# Two power laws for the resolution of a density-to-potential inversion

## Half-recovery in a uniform gas

Regularised inversion finds the potential belonging to a given electron density while tolerating a small density error, whose Coulomb self-energy is penalised with weight $1/\varepsilon$. For a uniform gas of non-interacting electrons, treated to first order in the potential, a component of wavenumber $k$ is recovered to one half when, in atomic units, $\varepsilon k^2=4\pi|\chi(k)|$, where $\chi$ is the static density response. We solved this condition for $k_{1/2}$ with the full Lindhard response and with its two limiting forms. With $g=\varepsilon k_Fa_0$, where $k_F$ is the Fermi wavenumber and $a_0$ the Bohr radius, the limits give

$$\frac{k_{1/2}}{k_F}=\left(\frac{16}{3\pi g}\right)^{1/4}\ \text{(large $k$)},\qquad \frac{k_{1/2}}{k_F}=\left(\frac{4}{\pi g}\right)^{1/2}\ \text{(small $k$)}.$$

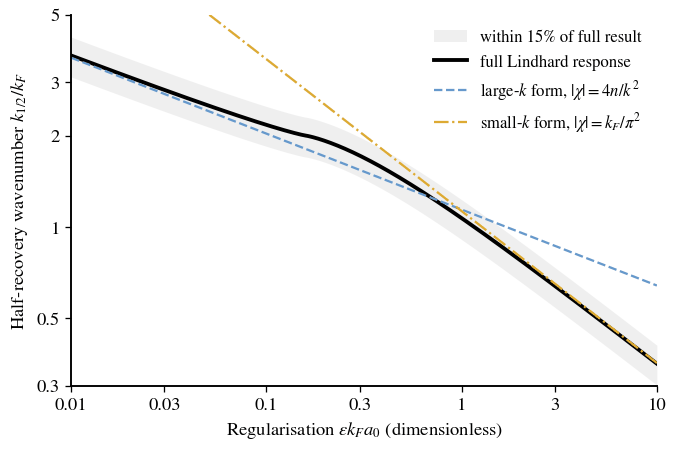

**Figure 1.** Wavenumber at which half of a potential component is recovered, against regularisation strength, for a uniform electron gas in linear response. Black: full Lindhard response. Blue dashed and yellow dash-dotted: large-$k$ and small-$k$ forms; $n$ is the electron density. Grey: within 15% of the black curve in $k_{1/2}$. Both axes are logarithmic.

## Range of the simple forms

The blue line stays inside the grey band from the left edge of the plot to $g\approx1.4$. The yellow line enters the band at $g\approx0.4$ and remains there up to $g=10$. One rule therefore serves the whole plotted range: take whichever coloured line is lower, and change formula where they cross.

The large-$k$ form owes part of its reach to the fourth root. Follow the black curve to its shoulder at $k_{1/2}=2k_F$, where the Lindhard response has its singularity. There the full response is $k_F/(2\pi^2)$, whereas $4n/k^2$, with $n=k_F^3/(3\pi^2)$, gives only $k_F/(3\pi^2)$. The response is too small by a third, yet the predicted wavenumber is too small by only a tenth, since $(2/3)^{1/4}\approx0.90$. Further right, the blue line passes from below the black curve to above it. As $k$ falls, $4n/k^2$ keeps growing while the full response levels off towards $k_F/\pi^2$, so the approximate response overtakes the full one. The two are equal at $k\approx1.25k_F$, which is where the lines cross; the exact agreement there does not mark the onset of the asymptotic regime.

The two slopes also set the price of resolution. Where the yellow line holds, doubling $k_{1/2}$ requires a fourfold reduction of $\varepsilon$; on the blue line it requires a sixteenfold one. Finer detail thus becomes disproportionately expensive once the black curve has turned onto its shallower branch.